# Debye shielding with separate electron and ion temperatures

A small charge $q$ at rest in a plasma has the mean potential

$$\phi(r)=\frac{q}{4\pi\varepsilon_0 r}\exp\!\left(-\frac{r}{L}\right),\qquad \frac{1}{L^2}=\frac{n e^2}{\varepsilon_0 kT_e}+\frac{n e^2}{\varepsilon_0 kT_i}.$$

Here $n$ is the undisturbed density of the electrons and of the singly charged ions, and $T_e$ and $T_i$ are their temperatures. The potential of a true point charge diverges at $r=0$, so $|e\phi|\ll kT$ cannot hold all the way to the centre. The derivation therefore places $q$ on a ball of radius $a$ and makes the ball small at the end. This shows which radii $a$ permit the formula.

## Premises and conventions

SI units are used, and $e>0$ is the elementary charge. Electrons have charge $-e$ and ions $+e$. A prime means $d/dr$, and $\exp$ is written out so that $e$ keeps one meaning.

1. The plasma is unbounded. Far from the ball, $\phi\to0$ and both densities tend to $n$.
2. The ball is at rest, carries the fixed charge $q$ spread evenly over its surface, and reflects all particles. It neither collects nor emits charge.
3. The state is steady and spherically symmetric. No species has a mean flow, and no external field acts.
4. Each species has a scalar pressure $p_s=n_s kT_s$ with a uniform temperature. The values $T_e$ and $T_i$ are prescribed and may differ.
5. The densities $n_s(r)$ and the potential $\phi(r)$ are ensemble averages. Correlations between individual plasma particles are left out, so the force on a species is its charge times the mean field.

## Step 1: the densities

With no mean flow, the radial momentum balance of species $s$ contains the electric force and the pressure gradient. Friction vanishes because all mean velocities are zero, and thermal forces vanish because the temperatures are uniform. With $q_s$ the charge of one particle,

$$0=-q_s n_s\phi'-kT_s n_s'.$$

Division by $n_s kT_s$ gives

$$(\ln n_s)'=-\frac{q_s\phi'}{kT_s}.$$

Integration inwards from infinity, where $\phi=0$ and $n_s=n$, yields

$$n_e=n\exp\!\left(\frac{e\phi}{kT_e}\right),\qquad n_i=n\exp\!\left(-\frac{e\phi}{kT_i}\right).$$

A positive potential raises the electron density and lowers the ion density. Both changes make the local charge negative.

## Step 2: Poisson's equation

The charge density outside the ball is $\rho=e(n_i-n_e)$. Poisson's equation, $\nabla^2\phi=-\rho/\varepsilon_0$, becomes

$$\frac{1}{r^2}(r^2\phi')'=\frac{en}{\varepsilon_0}\left[\exp\!\left(\frac{e\phi}{kT_e}\right)-\exp\!\left(-\frac{e\phi}{kT_i}\right)\right],\qquad r>a. \tag{1}$$

Gauss's law at the surface of the ball and premise 1 supply the two boundary conditions:

$$\phi'(a)=-\frac{q}{4\pi\varepsilon_0a^2},\qquad \phi(r)\to0\ \text{ as }\ r\to\infty. \tag{2}$$

## Step 3: a bound on the potential

Before the exponentials are expanded, their arguments have to be shown to be small. Take $q>0$ first.

The right side of (1) has the same sign as $\phi$. Suppose that $\phi$ were negative somewhere. Since $\phi\to0$ at infinity, it would then have a negative minimum. This minimum cannot lie at $r=a$, because $\phi'(a)<0$ means that $\phi$ falls on leaving the surface. At a minimum with $r>a$, one has $\phi'=0$ and $\phi''\ge0$, so the left side of (1) is not negative. The right side is negative there, which is a contradiction. Hence $\phi\ge0$.

It follows from (1) that $r^2\phi'$ does not decrease with $r$. Starting from its value at the surface,

$$r^2\phi'(r)\ge-\frac{q}{4\pi\varepsilon_0}.$$

Division by $r^2$ and integration from $r$ to infinity give

$$0\le\phi(r)\le\frac{q}{4\pi\varepsilon_0r}.$$

For $q<0$ the same argument applies to $-\phi$, because it used the sign of the right side of (1) and no other property. For either sign of $q$, the plasma therefore cannot raise $|\phi|$ above the bare Coulomb value.

Let $T_<$ be the smaller of $T_e$ and $T_i$, and define

$$r_c=\frac{|q|e}{4\pi\varepsilon_0kT_<},\qquad \eta=\frac{r_c}{a}.$$

Then $|e\phi|/(kT_s)\le\eta$ for both species and at every $r\ge a$. The condition $\eta\ll1$ makes both exponents small throughout the plasma.

## Step 4: linearisation

Write $x_s=e\phi/(kT_s)$. To first order,

$$\exp(x_e)-\exp(-x_i)\approx x_e+x_i=e\phi\left(\frac{1}{kT_e}+\frac{1}{kT_i}\right).$$

The constant terms cancel because the undisturbed plasma is neutral. The linear terms add, because the electron surplus and the ion deficit have the same sign of charge. Define

$$\frac{1}{L_e^2}=\frac{ne^2}{\varepsilon_0kT_e},\qquad \frac{1}{L_i^2}=\frac{ne^2}{\varepsilon_0kT_i},\qquad \frac{1}{L^2}=\frac{1}{L_e^2}+\frac{1}{L_i^2}.$$

Equation (1) then becomes

$$\frac{1}{r^2}(r^2\phi')'=\frac{\phi}{L^2}. \tag{3}$$

The error of this step can be bounded. Taylor's theorem gives

$$|\exp(x)-1-x|\le\frac{x^2}{2}\exp(|x|).$$

Apply this to both exponentials and use $|x_s|\le\eta$. The total remainder is at most

$$\frac{\eta}{2}\exp(\eta)\,(|x_e|+|x_i|).$$

Since $x_e$ and $x_i$ have the same sign, $|x_e|+|x_i|=|x_e+x_i|$. The full equation (1) can thus be written as

$$\frac{1}{r^2}(r^2\phi')'=\frac{1+\delta(r)}{L^2}\,\phi,\qquad |\delta(r)|\le\delta_m=\frac{\eta}{2}\exp(\eta). \tag{4}$$

Where $\phi=0$, set $\delta=0$. Equation (3) is the case $\delta=0$ everywhere.

## Step 5: solution of the linear equation

Set $u=r\phi$. Then $\phi'=u'/r-u/r^2$, so $r^2\phi'=ru'-u$ and $(r^2\phi')'=ru''$. Equation (3) reduces to

$$u''=\frac{u}{L^2},\qquad u=A\exp\!\left(-\frac{r}{L}\right)+B\exp\!\left(\frac{r}{L}\right).$$

The second term would make $\phi=u/r$ grow without limit, so $B=0$. The remaining solution has the slope

$$\phi'(r)=-A\exp\!\left(-\frac{r}{L}\right)\left(\frac{1}{r^2}+\frac{1}{rL}\right).$$

At $r=a$ this must equal $-q/(4\pi\varepsilon_0a^2)$. Multiplication by $-a^2$ gives

$$A\exp\!\left(-\frac{a}{L}\right)\left(1+\frac{a}{L}\right)=\frac{q}{4\pi\varepsilon_0}.$$

The potential outside a ball of finite radius is therefore

$$\phi_L(r)=\frac{q}{4\pi\varepsilon_0r}\,\frac{\exp[-(r-a)/L]}{1+a/L},\qquad r\ge a. \tag{5}$$

## Step 6: the linear solution encloses the full one

A small error in an equation need not mean a small error in its solution, so the link is shown here. Let $\delta_m<1$ and define

$$L_+=\frac{L}{\sqrt{1-\delta_m}},\qquad L_-=\frac{L}{\sqrt{1+\delta_m}}.$$

Let $\phi_+$ and $\phi_-$ be expression (5) with $L$ replaced by $L_+$ and $L_-$. Both satisfy (2). For $q>0$ the claim is

$$\phi_-(r)\le\phi(r)\le\phi_+(r). \tag{6}$$

For the upper bound, put $w=\phi_+-\phi$. Subtracting (4) from the equation for $\phi_+$ gives

$$\nabla^2w=\frac{1-\delta_m}{L^2}\,w-\frac{\delta+\delta_m}{L^2}\,\phi\le\frac{1-\delta_m}{L^2}\,w,$$

because $\delta+\delta_m\ge0$ and $\phi\ge0$. The boundary conditions are $w'(a)=0$ and $w\to0$ at infinity.

If $w$ were negative anywhere, it would have a negative minimum, and $\nabla^2w<0$ there. At a minimum with $r>a$, $w'=0$ and $w''\ge0$, which contradicts this sign. At $r=a$, $w'(a)=0$ and so $w''(a)=\nabla^2w<0$. Then $w$ would fall on leaving the surface, and $r=a$ would not be a minimum. Hence $w\ge0$.

For the lower bound, put $v=\phi-\phi_-$. Then

$$\nabla^2v=\frac{1+\delta_m}{L^2}\,v-\frac{\delta_m-\delta}{L^2}\,\phi\le\frac{1+\delta_m}{L^2}\,v,$$

and the same argument gives $v\ge0$. For $q<0$, (6) holds for the absolute values.

As $\eta\to0$, $\delta_m\to0$ and both $L_+$ and $L_-$ tend to $L$. At fixed $r$, $a$ and $L$, the ratio of the full potential to (5) therefore tends to 1.

## Step 7: the small-ball limit

Equation (5) differs from the point-charge formula by the factor

$$g\!\left(\frac{a}{L}\right)=\frac{\exp(a/L)}{1+a/L}=1+\frac12\left(\frac{a}{L}\right)^2+\dots$$

There is no first-order term. For $a\ll L$ the factor tends to 1, and

$$\boxed{\;\phi(r)=\frac{q}{4\pi\varepsilon_0r}\exp\!\left(-\frac{r}{L}\right),\qquad \frac{1}{L^2}=\frac{ne^2}{\varepsilon_0}\left(\frac{1}{kT_e}+\frac{1}{kT_i}\right)\;}$$

The two conditions used are

$$r_c\ll a\ll L. \tag{7}$$

The left inequality keeps $|e\phi|$ small compared with both $kT_e$ and $kT_i$. The right one makes the ball act as a point.

The window (7) can be tied to a particle number. Let $|q|=e$ and $T_i\le T_e$, so that $T_<=T_i$ and $r_c=1/(4\pi nL_i^2)$. Let $N=4\pi nL^3/3$ be the mean number of ions in an undisturbed sphere of radius $L$. Since $L^2/L_i^2=T_e/(T_e+T_i)$,

$$\frac{r_c}{L}=\frac{L^2}{L_i^2}\,\frac{1}{4\pi nL^3}=\frac{T_e}{T_e+T_i}\,\frac{1}{3N}. \tag{8}$$

The temperature factor lies between one half and 1. For an elementary test charge, the window is therefore wide when $N\gg1$.

## What the result says

**The screening charge is $-q$.** By (3), the linearised charge density is $\rho=-\varepsilon_0\phi/L^2$. With (5),

$$\int_a^\infty4\pi r^2\rho\,dr=-\frac{q}{L^2(1+a/L)}\int_a^\infty r\exp\!\left(-\frac{r-a}{L}\right)dr=-q,$$

because the last integral equals $L^2(1+a/L)$.

**The colder species carries the larger share.** The density changes are $ne\phi/(kT_e)$ for electrons and $-ne\phi/(kT_i)$ for ions. Their shares of the screening charge are

$$\text{electrons: }\frac{T_i}{T_e+T_i},\qquad \text{ions: }\frac{T_e}{T_e+T_i}.$$

**Screening is gradual.** In the small-ball limit, Gauss's law gives the total charge within radius $r$:

$$Q(r)=-4\pi\varepsilon_0r^2\phi'=q\left(1+\frac{r}{L}\right)\exp\!\left(-\frac{r}{L}\right).$$

At $r=L$ a fraction 0.736 of $q$ is still unscreened. The fraction falls to one half at $r=$ 1.68 $L$.

**Inverse squares add.** $L$ is smaller than both $L_e$ and $L_i$. Three cases follow:

- For $T_e=T_i$, $L=L_e/\sqrt2$.
- For $T_i\ll T_e$, $L=L_i/\sqrt{1+T_i/T_e}$ approaches $L_i$, provided (7) still holds.
- If the ions are instead held fixed at uniform density $n$, their response drops out of (1) and $L=L_e$. This replaces the ion force balance by a different premise. It is not the limit of cold mobile ions.

## Illustration: nitrogen microwave plasma

Consider a model nitrogen plasma with $n=$ 5 × 10¹⁷ m$^{-3}$ and singly charged ions. The assumed temperatures are $kT_e=$ 2 eV and $kT_i=$ 0.05 eV, or 2.32 × 10⁴ K and 580 K. The microwave power enters through the prescribed $T_e$; its oscillating field is left out, in line with premise 3. The test charge is $q=+e$ on a reflecting ball of assumed radius $a=$ 250 nm.

The lengths follow from the definitions above:

| Quantity | Value in nm |
|---|---|
| $L_e$, electrons alone | 1.49 × 10⁴ |
| $L_i$, ions alone | 2350 |
| $L$, both species | 2320 |
| $r_c$ | 28.8 |

First check the window (7). Here $r_c/a=$ 0.115 and $a/L=$ 0.108, both below one fifth. The undisturbed sphere of radius $L$ holds $N=$ 26.2 ions on average, and (8) gives $r_c/L=$ 0.0124. The ions supply 97.6 percent of the screening charge.

Now evaluate the potential at $r=$ 5000 nm:

| Expression | Potential in V |
|---|---|
| Bare Coulomb potential | 2.88 × 10⁻⁴ |
| Electron screening alone, $L_e$ | 2.06 × 10⁻⁴ |
| Both species, boxed formula | 3.34 × 10⁻⁵ |
| Ball of radius $a$, equation (5) | 3.36 × 10⁻⁵ |

The linearisation bound is $\delta_m=$ 0.0646. By (6), the potential from the full equation (1) lies between 3.14 × 10⁻⁵ V and 3.61 × 10⁻⁵ V, and the boxed value falls inside this interval. Leaving out the ion response would overstate the boxed potential at this distance by a factor of 6.15.

The bare Coulomb potential, the potential with electron screening alone and the boxed formula for both species are compared as functions of $r$, for $q=+e$ with $n=$ 5 × 10¹⁷ m$^{-3}$, $kT_e=$ 2 eV and $kT_i=$ 0.05 eV held fixed. The three curves lie close together at small $r$. Beyond $L$ the potential screened by both species drops steeply, while the one screened by electrons alone stays much nearer to the Coulomb curve.

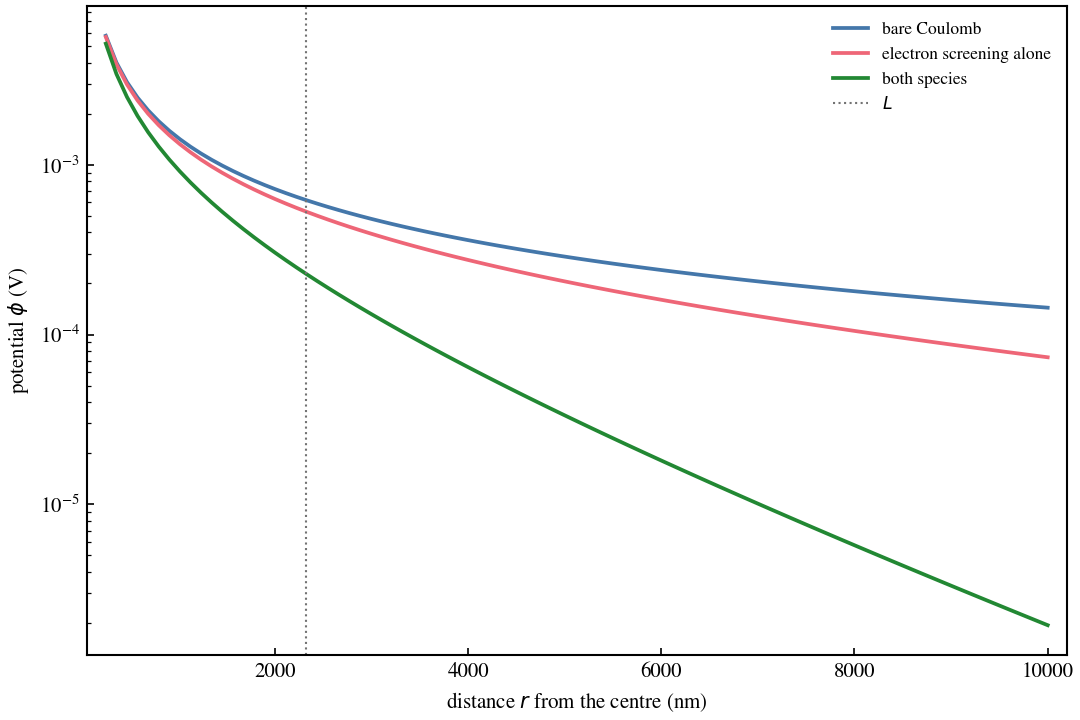

